# Halving the backscattering in a lossy waveguide

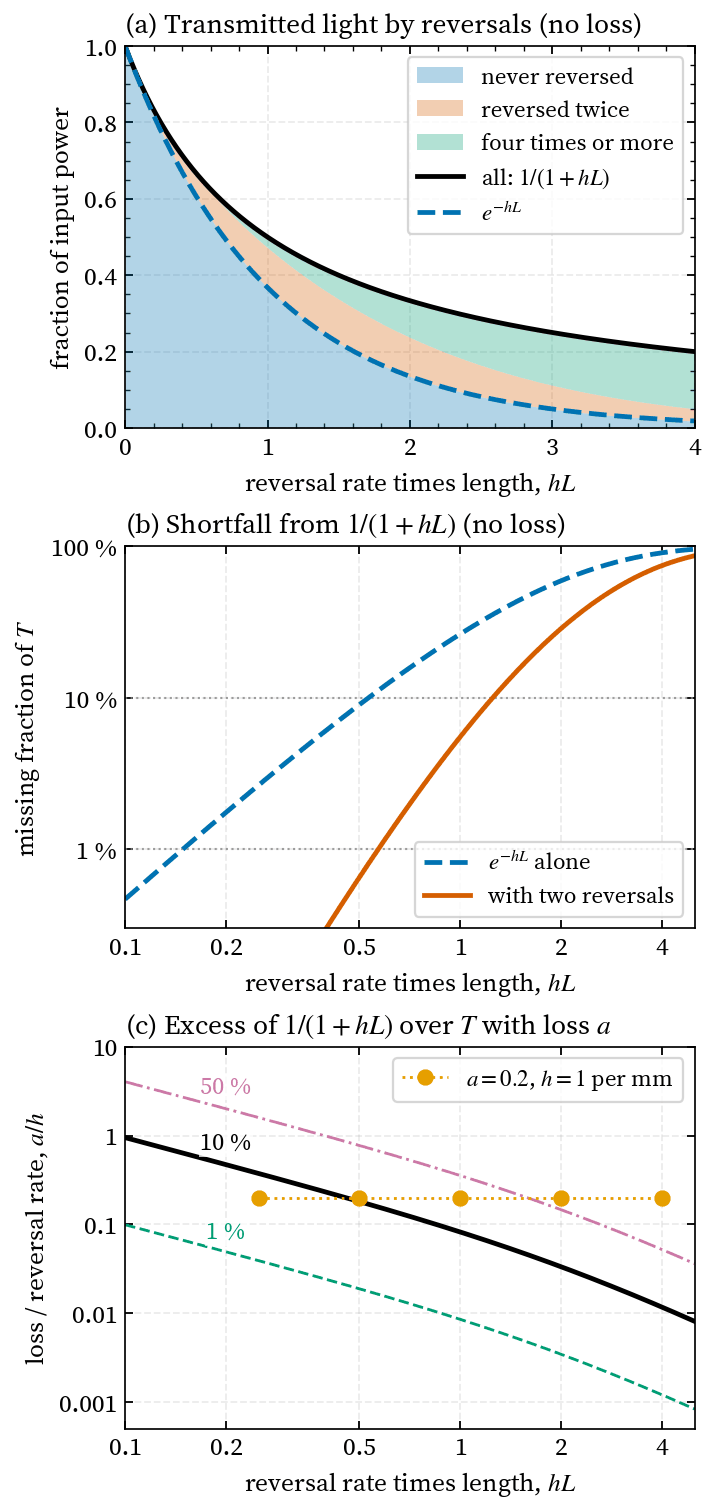

The simple formula $T=1/(1+hL)$ gives the transmission of a rough waveguide of length $L$ that reverses light at a rate $h$ and loses none. Panel (c) shows by how much it overestimates $T$ when light also escapes or is absorbed at a rate $a$. The orange dots use rough values for a slow-light silicon guide; since $h=1$ per mm, their horizontal positions are also lengths in millimetres.

Find the dot that almost touches the solid black line. Just to its left, the row crosses into the region where the formula is good to 10 %.

**Prediction: halve $h$, keeping $a$ and all lengths fixed.** Panels (a) and (b) stay as they are. In panel (c), every dot moves left by a factor of two and up by a factor of two, because $hL$ halves and $a/h$ doubles. The dot you found should slide almost parallel to the black line and end still just above it. The formula's 10 % range should therefore hardly change: $L$ up to about 0.45 mm, with half the backscattering or all of it.

The slope explains this. At the left of the panel, the contours fall by nearly one decade per decade, so each follows a nearly constant $aL$. There the error is roughly $aL$, the loss on a single pass, and $h$ drops out. For $hL$ below about 0.5, a working rule for 10 % accuracy is $aL\lesssim0.09$.

Further right the contours steepen, because repeated reversals lengthen the path on which light can be lost. The 2 mm dot should therefore move closer to the pink contour, its error falling from 73 % to about 58 %. Less backscattering helps there, but not enough to rescue the formula.

All this assumes that powers add. In a single-mode guide with fixed roughness, interference changes the transmission, and these contours no longer set the range.